Edge and corner penalty of an output driver on a silicon die

An output driver dissipates 0.5 W in a small patch on the top face of a silicon die. Its centre lies 100 µm from one vertical edge, and the other edges are far away. How do its thermal resistance and its temperature rise respond when one condition is changed?

1. The distance to the edge is halved.
2. The driver is moved along the edge until a second, perpendicular edge is equally close.
3. The same move is made, but the second edge is held at the temperature of the distant heat sink.
4. The patch radius is halved at constant power.
5. The thermal conductivity is lowered.

Predict each sign and each factor before reading the numbers.

Model and conventions

The patch is a disc of radius a = 20 µm with uniform heat flux. The substrate is so thick that it is treated as unbounded downward and away from the nearby edges. Conduction is steady, and the conductivity k does not depend on temperature or position. The top face outside the patch is insulated, as are the edges unless stated otherwise. Temperature rises are counted from the distant sink.

The resistance R is the temperature rise at the centre of the patch divided by the power P. The penalty ΔR is R minus the resistance R₀ of the same patch far from every edge. For silicon, k = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

Resistance far from the edges

A point source of power P on the insulated top face spreads its heat over hemispheres of area 2πr². The temperature rise at distance r is therefore

T(r) = P/(2πk r).

The disc is a collection of such sources. A ring of radius s and width ds carries the power P·2πs ds/(πa²) and heats the centre by P ds/(πk a²). Integration from s = 0 to s = a gives

R₀ = 1/(πk a) = 122 K/W.

One insulated edge

Let the edge be the plane x = 0 and let the source sit at x = d. Place an equal image source at x = −d, outside the die. The two fields are mirror images of each other, so their heat fluxes normal to the edge cancel there. Both sources lie in the plane of the top face, so that face also remains insulated away from the patch. The image adds no source inside the die, and its field vanishes far away. The sum thus meets every condition of the problem.

The image is at distance 2d from the driver. In the small-source limit a/d → 0, its contribution is

ΔR(edge) = 1/(2πk·2d) = 1/(4πk d).

A heat balance gives the same value without an image. Without the edge, a point source would send the flux P d/(2πr³) through the plane x = 0, where r is the distance from the source. Integrated over the half-plane below the top face, this flux carries P/2. Sealing the edge returns this heat to the die.

One watt injected at a point of the insulated edge raises the temperature at the driver by 1/(πk r) kelvin per watt, because the edge and the top face together confine the heat to a quarter of full space. Let ρ be the distance, within the edge plane, from the foot of the perpendicular dropped from the source. Then r² = d² + ρ², and a half-ring has area πρ dρ. The returned heat produces

ΔR(edge) = ∫₀^∞ [d/(2πr³)]·[1/(πk r)]·πρ dρ = 1/(4πk d).

Two insulated edges

Let the distances to two perpendicular edges be d₁ and d₂. Each edge needs an image of the driver. Each of these images must in turn be reflected in the other edge, and both reflections land on the same diagonal point. The three images lie at distances 2d₁, 2d₂ and 2√(d₁² + d₂²), so

ΔR = (1/(4πk))·[1/d₁ + 1/d₂ + 1/√(d₁² + d₂²)].

For d₁ = d₂ = d this becomes

ΔR(corner) = (2 + 1/√2)/(4πk d).

The starting point

At one insulated edge, the penalty is 6.12 K/W, which adds 3.06 K at 0.5 W. Relative to the resistance far from the edges, it is

ΔR(edge)/R₀ = a/(4d) = 5 %.

The total temperature rise is 64.3 K.

The finite patch size can be checked by averaging 1/r over the image disc. To second order in a/d, the average exceeds its point value by the fraction a²/(32d²), here 0.125 %. The numbers below use the leading-order penalty.

Change 1: half the distance to the edge

Reasoning. The image moves in step with the driver. When d is halved, the distance 2d to the image is halved too, and the image heats the driver twice as much. The resistance R₀ contains no d and stays as it was. The response is positive, and the penalty doubles.

Calculation. At d = 50 µm the penalty is 12.2 K/W. The increase is 6.12 K/W, or 3.06 K at the stated power. The second-order size correction rises to 0.500 % of the penalty, because it scales as 1/d².

Change 2: a second insulated edge at the same distance

Reasoning. A second edge brings its own image at distance 2d, which alone would double the penalty. It also reflects the image that already exists. This diagonal image is √2 times farther away and contributes 1/√2 of the single-edge penalty. The response is positive, and the factor is greater than two.

Calculation. The factor is 2 + 1/√2 = 2.71. The penalty becomes 16.6 K/W, an increase of 10.4 K/W. The driver becomes hotter by 5.22 K.

This also gives a placement rule within the model. Since the penalty varies as 1/d, a driver in the corner has the original single-edge penalty when its distance from both edges is (2 + 1/√2)d = 271 µm.

Change 3: a second edge at sink temperature

Reasoning. An edge held at zero temperature rise needs images of opposite sign, so that source and image cancel on its plane. The first edge remains insulated and keeps its positive image. The second edge reflects the driver and this positive image into two negative sources. They have the same positions as the two sources added in change 2, with their signs reversed. The response therefore has the same size as in change 2 and is negative.

Calculation. The three contributions, in units of 1/(4πk d), are +1 from the insulated edge, −1 from the cooled edge and −1/√2 from the diagonal image. Their sum is

ΔR(mixed corner) = −1/(√2·4πk d) = −4.33 K/W.

Measured from the starting point, the resistance changes by −10.4 K/W and the temperature by −5.22 K. The penalty itself is now negative: the driver runs cooler than it would far from all edges. The two nearest images cancel, and the negative diagonal image remains.

Compared with a single insulated edge, a second insulated edge raises the penalty at every distance shown, whereas a second edge at sink temperature makes it negative. The curves give the leading-order ΔR against d for k = 130 W/(m K), with both edges equally far away in the two corner cases. The horizontal line marks the starting penalty of 6.12 K/W, which the insulated corner reaches only at d = 271 µm.

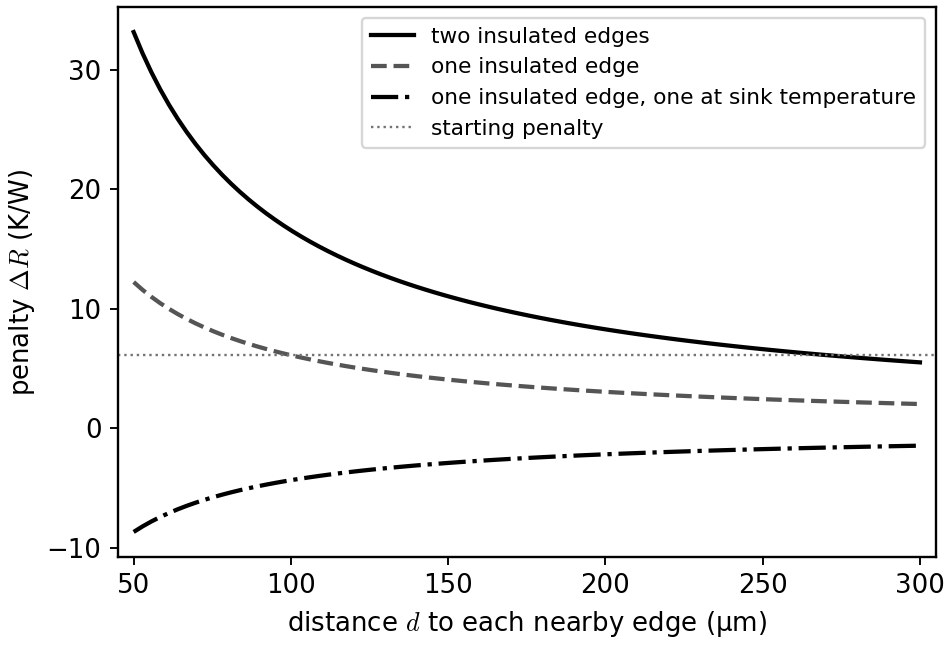

Change 4: half the patch radius

Reasoning. Two parts of the resistance respond differently. The same power now enters through a quarter of the area, and R₀ = 1/(πk a) doubles. The image is still at distance 2d and still carries the full power, so the penalty is unchanged at leading order. The total resistance rises, while the share due to the edge falls.

Calculation. R₀ rises from 122 K/W to 245 K/W. The penalty stays at 6.12 K/W, and its ratio to R₀ drops from 5 % to 2.50 %. The driver becomes hotter by 61.2 K. This increase comes from constriction under the patch, so a larger edge distance does not remove it.

Change 5: a lower conductivity

Reasoning. Both R₀ and the penalty are proportional to 1/k. If k is multiplied by a factor f below one, every resistance is multiplied by 1/f. The response is positive, and the ratio a/(4d) is unchanged because it contains no material property.

Calculation. Take an assumed factor f = 0.8, applied uniformly to the substrate. The edge penalty rises from 6.12 K/W to 7.65 K/W. The total resistance rises from 129 K/W to 161 K/W, and the driver becomes hotter by 16.1 K. Of this increase, 0.765 K belongs to the edge.

The responses side by side

Each line gives the new penalty and the change in driver temperature from the same starting point.

Half the edge distance: 12.2 K/W; 3.06 K hotter.
Second edge insulated: 16.6 K/W; 5.22 K hotter.
Second edge at sink temperature: −4.33 K/W; 5.22 K cooler.
Half the patch radius: 6.12 K/W; 61.2 K hotter.
Conductivity multiplied by 0.8: 7.65 K/W; 16.1 K hotter.

The image positions explain the first three responses: distance sets the size of each contribution, and the edge condition sets its sign. The last two require R₀ as well, since a change in radius or conductivity acts on the heat flow directly beneath the driver.